\section{Hole masses of the triangular metal layer in delafossites}

\subsection{Model, conventions and result}

The Ag layer of the delafossite AgInO$_2$ is represented here by a model: a flat triangular lattice of spacing $a$ with one orbital $|\mathbf R\rangle$ per site. The orbitals are orthonormal, and energies are counted from the energy of one orbital. Electrons hop between nearest neighbours, and the matrix element is the same real number $-t$ for all six neighbours. Hence
\begin{equation}
H=-t\sum_{\mathbf R}\sum_{i=1}^{3}\bigl(|\mathbf R+\mathbf a_i\rangle\langle\mathbf R|+|\mathbf R\rangle\langle\mathbf R+\mathbf a_i|\bigr),
\label{eq:H}
\end{equation}
with
\begin{equation}
\mathbf a_1=a(1,0),\quad
\mathbf a_2=a\Bigl(-\tfrac12,\tfrac{\sqrt3}{2}\Bigr),\quad
\mathbf a_3=a\Bigl(-\tfrac12,-\tfrac{\sqrt3}{2}\Bigr),\quad
\mathbf a_1+\mathbf a_2+\mathbf a_3=0 .
\label{eq:a}
\end{equation}
The band of this Hamiltonian is taken to be full and to be the highest full band of the model. The valence top is then the band maximum $E_{\mathrm v}$. The hole mass $m_{\mathrm h}$ is defined by the electron energy at a small wavevector $\mathbf q$ from the maximum,
\begin{equation}
E=E_{\mathrm v}-\frac{\hbar^2q^2}{2m_{\mathrm h}},
\label{eq:def}
\end{equation}
so that $m_{\mathrm h}$ is positive.

The two signs of $t$ are different physical cases. A change of orbital phases, $|\mathbf R\rangle\to e^{i\alpha_{\mathbf R}}|\mathbf R\rangle$, leaves unchanged the product of the three matrix elements around a triangle, because each phase enters once with each sign. This product is $(-t)^3=-t^3$, which changes sign with $t$. No choice of orbital phases can therefore turn $t$ into $-t$.

The result to be derived is a band width
\begin{equation}
W=9|t|
\label{eq:W}
\end{equation}
for both signs, together with
\begin{equation}
m_{\mathrm h}=
\begin{cases}
\dfrac{2\hbar^2}{3ta^2}, & t>0,\ \text{valence top at } K,\\
\dfrac{\hbar^2}{3|t|a^2}, & t<0,\ \text{valence top at } \Gamma .
\end{cases}
\label{eq:result}
\end{equation}
Here $\Gamma$ is $\mathbf k=0$, and $K$ is the zone corner $\mathbf K=(4\pi/3a,0)$. The corner $-\mathbf K$ has the same energy, since $H$ is real.

\subsection{First derivation: Bloch states and the curvature of the band}

\paragraph{Dispersion.} Let the layer have $N$ sites and periodic boundary conditions. The Bloch state
\begin{equation}
|\mathbf k\rangle=\frac{1}{\sqrt N}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|\mathbf R\rangle
\label{eq:bloch}
\end{equation}
is an eigenstate of every lattice translation. Applying Eq.~\eqref{eq:H} multiplies it by $-t$ times the sum of $e^{i\mathbf k\cdot\mathbf a_i}+e^{-i\mathbf k\cdot\mathbf a_i}$ over the three directions. The energy is thus
\begin{equation}
E(\mathbf k)=-2t\sum_{i=1}^3\cos(\mathbf k\cdot\mathbf a_i).
\label{eq:Esum}
\end{equation}
The vectors of Eq.~\eqref{eq:a} and the addition theorem for the cosines of $\mathbf k\cdot\mathbf a_2$ and $\mathbf k\cdot\mathbf a_3$ give
\begin{equation}
E=-2tS,\qquad S=\cos 2\theta+2\cos\theta\cos\varphi,\qquad
\theta=\frac{k_xa}{2},\quad \varphi=\frac{\sqrt3\,k_ya}{2}.
\label{eq:S}
\end{equation}

\paragraph{Band edges.} The three cosines in Eq.~\eqref{eq:Esum} are each at most 1, so $S\le3$, and $\Gamma$ reaches this bound. For the lower bound, insert $\cos2\theta=2\cos^2\theta-1$ and complete the square:
\begin{equation}
S=2\Bigl(\cos\theta+\tfrac12\cos\varphi\Bigr)^2-1-\tfrac12\cos^2\varphi\ \ge\ -\tfrac32 .
\label{eq:square}
\end{equation}
Equality requires $\cos^2\varphi=1$ and $\cos\theta=-\tfrac12\cos\varphi$. One solution is $\varphi=0$, $\theta=2\pi/3$, which is $\mathbf K$. A second one is $\varphi=0$, $\theta=-2\pi/3$, which is $-\mathbf K$. In the plane $(\theta,\varphi)$ the reciprocal lattice is generated by $(\pi,\pi)$ and $(0,2\pi)$. Shifts by these vectors carry every other solution into one of these two, and $\mathbf K$ and $-\mathbf K$ are not themselves joined by such a shift.

The energies at the two kinds of extremum are
\begin{equation}
E(\Gamma)=-6t,\qquad E(\pm\mathbf K)=3t .
\label{eq:edges}
\end{equation}
Their distance is $9|t|$, which is Eq.~\eqref{eq:W}. For $t>0$ the larger energy is $3t$, so the valence top lies at $K$. For $t<0$ the larger energy is $-6t=6|t|$, so it lies at $\Gamma$.

\paragraph{Masses.} The second derivatives of the band follow from Eq.~\eqref{eq:S}:
\begin{align}
\frac{\partial^2E}{\partial k_x^2}&=2ta^2\Bigl(\cos2\theta+\tfrac12\cos\theta\cos\varphi\Bigr),\label{eq:xx}\\
\frac{\partial^2E}{\partial k_y^2}&=3ta^2\cos\theta\cos\varphi,\label{eq:yy}\\
\frac{\partial^2E}{\partial k_x\partial k_y}&=-\sqrt3\,ta^2\sin\theta\sin\varphi .\label{eq:xy}
\end{align}
At $\mathbf K$ one has $\cos2\theta=\cos\theta=-\tfrac12$, $\cos\varphi=1$ and $\sin\varphi=0$. The mixed derivative vanishes, and both diagonal derivatives equal $-\tfrac32ta^2$. At $\Gamma$ all cosines are 1. The mixed derivative vanishes again, and both diagonal derivatives equal $3ta^2$. The mass is therefore isotropic in the plane at both points.

Equation~\eqref{eq:def} states that the second derivative at the top is $-\hbar^2/m_{\mathrm h}$. For $t>0$ this gives
\begin{equation}
\frac{\hbar^2}{m_{\mathrm h}}=\frac32\,ta^2\quad\Longrightarrow\quad m_{\mathrm h}=\frac{2\hbar^2}{3ta^2},
\label{eq:mK1}
\end{equation}
and for $t<0$
\begin{equation}
\frac{\hbar^2}{m_{\mathrm h}}=3|t|a^2\quad\Longrightarrow\quad m_{\mathrm h}=\frac{\hbar^2}{3|t|a^2}.
\label{eq:mG1}
\end{equation}
These are the two lines of Eq.~\eqref{eq:result}.

The wavevector component $k_x$ is varied in the figure at fixed $k_y=0$, and the band energy is plotted in units of $|t|$ for both signs of $t$. The valence top lies at $K$ and $-K$ for $t>0$ and at $\Gamma$ for $t<0$, with the same band width in both cases. The band bends more sharply at the top at $\Gamma$, which is the case of the lighter hole.

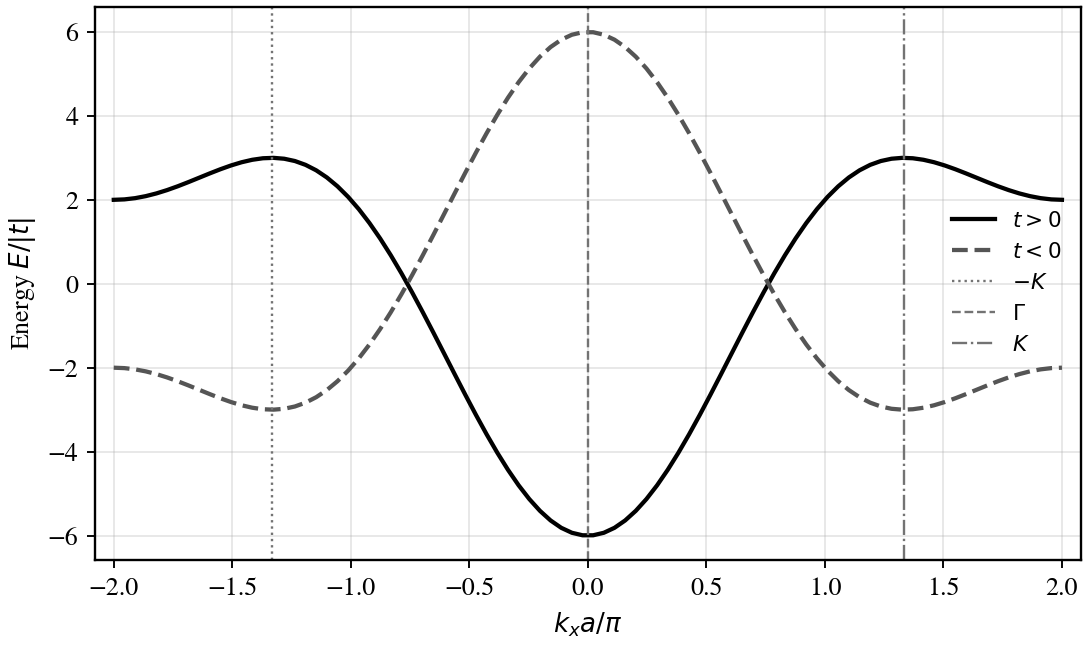

\subsection{Second derivation: sums of squares over triangles}

This route works with amplitudes on the sites. It bounds the energy of an arbitrary state, finds the states that reach the bounds, and then lets their amplitude vary slowly in space. The dispersion relation is not used.

\paragraph{The energy as a sum of squares.} Take a periodic cluster of $L\times L$ sites, with $L$ divisible by 3 and $N=L^2$. A normalised state has amplitudes $\psi_{\mathbf R}$ with $\sum_{\mathbf R}|\psi_{\mathbf R}|^2=1$. Its energy is
\begin{equation}
\langle H\rangle=-tB,\qquad B=\sum_{\text{bonds}}\bigl(\psi_1^*\psi_2+\psi_1\psi_2^*\bigr),
\label{eq:B}
\end{equation}
where 1 and 2 denote the ends of a bond. Consider the upward triangles $\Delta$ with corners $\mathbf R$, $\mathbf R+\mathbf a_1$ and $\mathbf R+\mathbf a_1+\mathbf a_2$. There is one such triangle per site. Every bond belongs to one of them, and every site is a corner of three. For each triangle define
\begin{equation}
P_\Delta=|\psi_1+\psi_2+\psi_3|^2,\qquad
Q_\Delta=|\psi_1-\psi_2|^2+|\psi_2-\psi_3|^2+|\psi_3-\psi_1|^2 .
\label{eq:PQ}
\end{equation}
Expanding the squares and summing over all triangles gives
\begin{equation}
\sum_\Delta P_\Delta=3+B,\qquad \sum_\Delta Q_\Delta=6-B .
\label{eq:sums}
\end{equation}
The energy can thus be written in two ways:
\begin{equation}
\langle H\rangle=3t-t\sum_\Delta P_\Delta=-6t+t\sum_\Delta Q_\Delta .
\label{eq:two}
\end{equation}
Neither $P_\Delta$ nor $Q_\Delta$ can be negative. Every state therefore has an energy between $-6t$ and $3t$, whichever of the two is larger.

\paragraph{States at the bounds.} The bound $-6t$ requires $Q_\Delta=0$ on every triangle. Neighbouring amplitudes are then equal, and the state is uniform, which is the state at $\Gamma$.

The bound $3t$ requires $P_\Delta=0$ on every triangle. The states with this property form a space that translations map into itself, so it is spanned by translation eigenstates. In such an eigenstate all amplitudes have the same modulus. Three complex numbers of equal modulus add to zero when, and only when, their phases differ by $2\pi/3$. Going round the corners of a triangle, the amplitude is thus multiplied at each step by $\omega=e^{-2\pi i/3}$, or at each step by $\omega^*$. The first choice is
\begin{equation}
\psi_{\mathbf R}=\frac{1}{\sqrt N}e^{i\mathbf K\cdot\mathbf R},\qquad e^{i\mathbf K\cdot\mathbf a_i}=\omega\quad(i=1,2,3),
\label{eq:three}
\end{equation}
and the second is its complex conjugate, the state at $-\mathbf K$. Both fit the cluster because $L$ is divisible by 3. Both bounds are reached, so the band width is $9|t|$. The top is $3t$ at $K$ for $t>0$, and $6|t|$ at $\Gamma$ for $t<0$.

\paragraph{Slow modulation.} Multiply the top state by an envelope $F(\mathbf r)$ made of plane waves that fit the cluster and have $qa\ll1$. An overline denotes the average over the area, and $F$ is scaled to $\overline{|F|^2}=1$. The products $F^*F$ contain differences of small wavevectors, none of which is a non-zero reciprocal lattice vector. Averages over sites or over triangle centres therefore equal averages over the area, and the modulated state is normalised.

For $t>0$ set $\psi_{\mathbf R}=N^{-1/2}e^{i\mathbf K\cdot\mathbf R}F(\mathbf R)$. Measured from the triangle centre, the corners in the order given above are
\begin{equation}
\mathbf d_0=a\Bigl(-\tfrac12,-\tfrac{\sqrt3}{6}\Bigr),\quad
\mathbf d_1=a\Bigl(\tfrac12,-\tfrac{\sqrt3}{6}\Bigr),\quad
\mathbf d_2=a\Bigl(0,\tfrac{\sqrt3}{3}\Bigr),
\label{eq:d}
\end{equation}
and they carry the phase factors $1,\omega,\omega^2$, apart from a common phase. In the sum of the three amplitudes the term with $F$ itself drops out, since $1+\omega+\omega^2=0$. The first gradient remains:
\begin{equation}
\sum_{j=0}^{2}\omega^j\,\mathbf d_j\cdot\nabla F
=\frac{\sqrt3\,a}{2}\,i\omega^2\Bigl(\frac{\partial F}{\partial x}-i\frac{\partial F}{\partial y}\Bigr).
\label{eq:grad}
\end{equation}
The $x$ part uses $\omega-1=i\sqrt3\,\omega^2$, and the $y$ part uses $-1-\omega=\omega^2$. In the squared modulus, the cross term between $\partial F/\partial x$ and $\partial F/\partial y$ averages to zero, as two integrations by parts with periodic $F$ show. To second order in $qa$,
\begin{equation}
\sum_\Delta P_\Delta=\frac{3a^2}{4}\,\overline{|\nabla F|^2},\qquad
\langle H\rangle=3t-\frac{3ta^2}{4}\,\overline{|\nabla F|^2}.
\label{eq:envK}
\end{equation}

For $t<0$ set $\psi_{\mathbf R}=N^{-1/2}F(\mathbf R)$. The sum of $Q_\Delta$ runs once over every bond, and to leading order each difference is $\mathbf a_i\cdot\nabla F$. The $x$ components of the three bond vectors have squares that add to $\tfrac32a^2$, the squares of the $y$ components add to the same value, and the mixed products add to zero. Hence
\begin{equation}
\sum_\Delta Q_\Delta=\frac{3a^2}{2}\,\overline{|\nabla F|^2},\qquad
\langle H\rangle=6|t|-\frac{3|t|a^2}{2}\,\overline{|\nabla F|^2}.
\label{eq:envG}
\end{equation}

\paragraph{Masses.} For $F=e^{i\mathbf q\cdot\mathbf r}$ the average of $|\nabla F|^2$ is $q^2$. The modulated state is then a translation eigenstate. With one orbital per cell, each set of translation eigenvalues belongs to a single state, so this state is also an eigenstate of $H$, and $\langle H\rangle$ is its energy. Comparison with Eq.~\eqref{eq:def} gives
\begin{equation}
\frac{\hbar^2}{2m_{\mathrm h}}=\frac{3ta^2}{4}\quad(t>0),\qquad
\frac{\hbar^2}{2m_{\mathrm h}}=\frac{3|t|a^2}{2}\quad(t<0),
\label{eq:m2}
\end{equation}
which is again Eq.~\eqref{eq:result}.

\subsection{What each route assumes}

Both routes share the premises of the model:
\begin{itemize}
\item one orthonormal orbital per site, and independent electrons;
\item equal real hopping to the six nearest neighbours, none to farther sites and none between layers;
\item a full band whose maximum is the valence top.
\end{itemize}

The first route assumes in addition that translations label the states by $\mathbf k$, so that the energy is an explicit function $E(\mathbf k)$. The mass is read from its second derivatives at the top, where the diagonal ones are non-zero and the mixed one vanishes. The geometry of the lattice enters through the three cosines.

The second route assumes that the bonds can be divided among triangles, each bond being used once, with equal hopping on the three sides. This turns the energy into a sum of squares. It also assumes a cluster that admits the three-phase state, and an envelope that varies slowly over one spacing. Translation symmetry serves to identify the states at the bound $3t$ and to show that a plane-wave envelope gives an eigenstate.

The premise of nearest-neighbour hopping can be relaxed within the first route. Let a matrix element $-t_2$ connect sites at distance $\sqrt3\,a$. It adds
\begin{equation}
E_2=-2t_2\Bigl[\cos(\sqrt3\,k_ya)+2\cos\frac{3k_xa}{2}\cos\frac{\sqrt3\,k_ya}{2}\Bigr]
\label{eq:E2}
\end{equation}
to the energy. At both $\Gamma$ and $K$ the gradient of $E_2$ vanishes, and its second derivatives are $9t_2a^2$ along $x$ and along $y$, with no mixed term. As long as the maximum stays at the same point, the masses become
\begin{equation}
m_{\mathrm h}=\frac{2\hbar^2}{3a^2(t-6t_2)}\quad(t>0),\qquad
m_{\mathrm h}=\frac{\hbar^2}{3a^2(|t|-3t_2)}\quad(t<0).
\label{eq:mt2}
\end{equation}
A positive $t_2$ makes the hole heavier in both cases. For equal $t_2/|t|$ the relative change of $1/m_{\mathrm h}$ is twice as large at $K$ as at $\Gamma$.

\subsection{Consequences and values for a model layer}

Eliminating $t$ between Eqs.~\eqref{eq:W} and~\eqref{eq:result} gives
\begin{equation}
m_{\mathrm h}W=\frac{6\hbar^2}{a^2}\quad(t>0),\qquad
m_{\mathrm h}W=\frac{3\hbar^2}{a^2}\quad(t<0).
\label{eq:mW}
\end{equation}
At equal spacing and band width, the hole at $K$ is thus twice as heavy as the hole at $\Gamma$.

The number of equivalent maxima, $\nu$, is 2 for $t>0$ and 1 for $t<0$. Counting both spins, the states within a hole energy $\varepsilon$ of the top fill $\nu$ discs of radius $q=\sqrt{2m_{\mathrm h}\varepsilon}/\hbar$. The density of states per area and energy near the top is therefore
\begin{equation}
D=\frac{\nu m_{\mathrm h}}{\pi\hbar^2}=
\begin{cases}
\dfrac{4}{3\pi ta^2}, & t>0,\\
\dfrac{1}{3\pi|t|a^2}, & t<0 .
\end{cases}
\label{eq:D}
\end{equation}
At equal $|t|$ and $a$ the two cases differ by a factor of 4, the product of a factor of 2 from the mass and a factor of 2 from the number of maxima.

The next terms of the expansion of Eq.~\eqref{eq:Esum} show how far the parabola reaches. With $\phi$ the angle between $\mathbf q$ and $\mathbf a_1$, the hole energies are
\begin{align}
\varepsilon&=\frac{3ta^2q^2}{4}\Bigl[1-\frac{\sqrt3}{6}\,qa\cos3\phi+\dots\Bigr]&&(t>0,\ \text{at }\mathbf K),\label{eq:cubic}\\
\varepsilon&=\frac{3|t|a^2q^2}{2}\Bigl[1-\frac{(qa)^2}{16}+\dots\Bigr]&&(t<0,\ \text{at }\Gamma).\label{eq:quartic}
\end{align}
If the parabolic energy is set equal to $k_{\mathrm B}T$, the first correction has the relative size $\tfrac13\sqrt{k_{\mathrm B}T/t}$ at $K$, in the directions where $|\cos3\phi|=1$, and $k_{\mathrm B}T/(24|t|)$ at $\Gamma$.

For a numerical case, take an assumed spacing $a$ of 0.33 nm and an assumed hopping strength $|t|$ of 0.2 eV. The values below belong to this model layer. The band width is 1.80 eV for either sign of $t$. With $m_{\mathrm e}$ the free-electron mass, the two cases at 300 K are:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $t>0$ & $t<0$\\
\hline
Valence top & $K$ and $-K$ & $\Gamma$\\
$E_{\mathrm v}$ (eV) & 0.600 & 1.20\\
$m_{\mathrm h}/m_{\mathrm e}$ & 2.33 & 1.17\\
$D$ (eV$^{-1}$\,nm$^{-2}$) & 19.5 & 4.87\\
First correction at $k_{\mathrm B}T$ (per cent) & 12 & 0.54\\
\hline
\end{tabular}
\end{center}

At this temperature the parabolic law is closer to the band at $\Gamma$ than at $K$ in the directions $|\cos3\phi|=1$, as measured by the first correction.